A magnetic impurity can be modelled as one half-filled level, broadened to half-width $\Delta$ by a flat, infinitely wide metal band. Two electrons on it repel with energy $U$, so a small spin surplus pushes away the opposite spin and reinforces itself. How strongly does this raise the zero-temperature susceptibility $X$ above its free value?

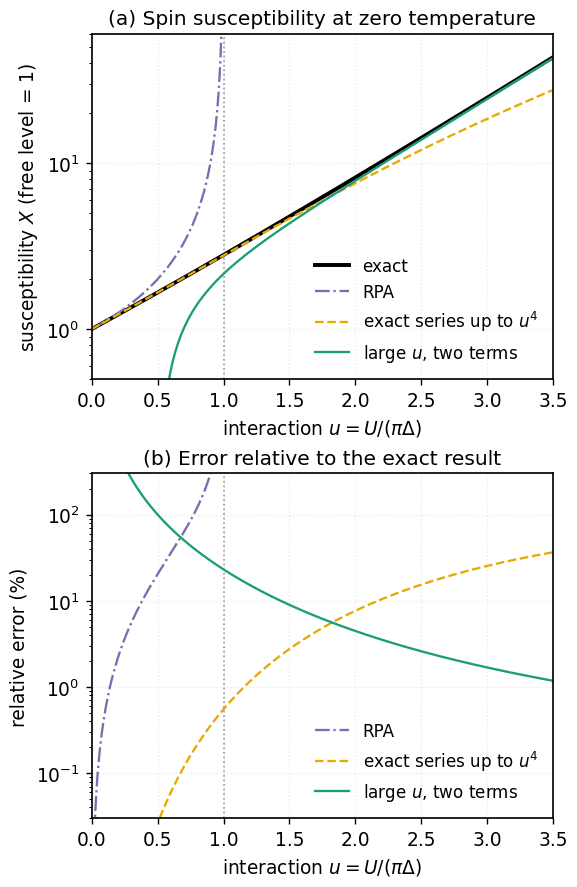

Start with static feedback: the moment adds to the field that made it, so $X=1+uX$ and $X=1/(1-u)$. This is RPA, with its pole at the dotted line. But polarizing the level also weakens the joint fluctuations of the two spins, which costs correlation energy. That cuts the $u^2$ coefficient from 1 to $3-\pi^2/4\approx0.53$. RPA's error therefore starts as $0.47u^2$, reaching 1% near $u\approx0.15$. Follow the 1% line in (b) to the dashed curve to see how much further four correct orders carry.

The exact solution (Bethe ansatz) contains all orders:

$$X=\frac{\pi}{4}\int_{-1}^{1}\cos\frac{\pi t}{2}\;e^{\pi^2u(1-t^2)/8}\,dt .$$

For finite $u$ nothing here diverges, so the black curve passes the dotted line smoothly. The other two approximations are two ways of doing this integral.

**Small $u$:** expand the exponential. Every coefficient is positive, so stopping at $u^4$ always leaves $X$ too low, and the missing terms grow with $u$.

**Large $u$:** only $t$ near 0 counts, and a Gaussian integral gives

$$X\simeq\sqrt{\frac{\pi}{2u}}\;e^{\pi^2u/8}\left(1-\frac{1}{2u}\right).$$

The next term in the bracket is $+1/(8u^2)$. At $u=3.5$ it is 0.010, so the error should be about 1%; check the right end of the green curve in (b).

One error rises and the other falls, so the dashed and green curves in (b) must cross. Use the series to the left of that crossing and the large-$u$ formula to the right. The height of the crossing is then the largest error you make anywhere in the plotted range. RPA beats the large-$u$ formula at weak interaction, but never the series.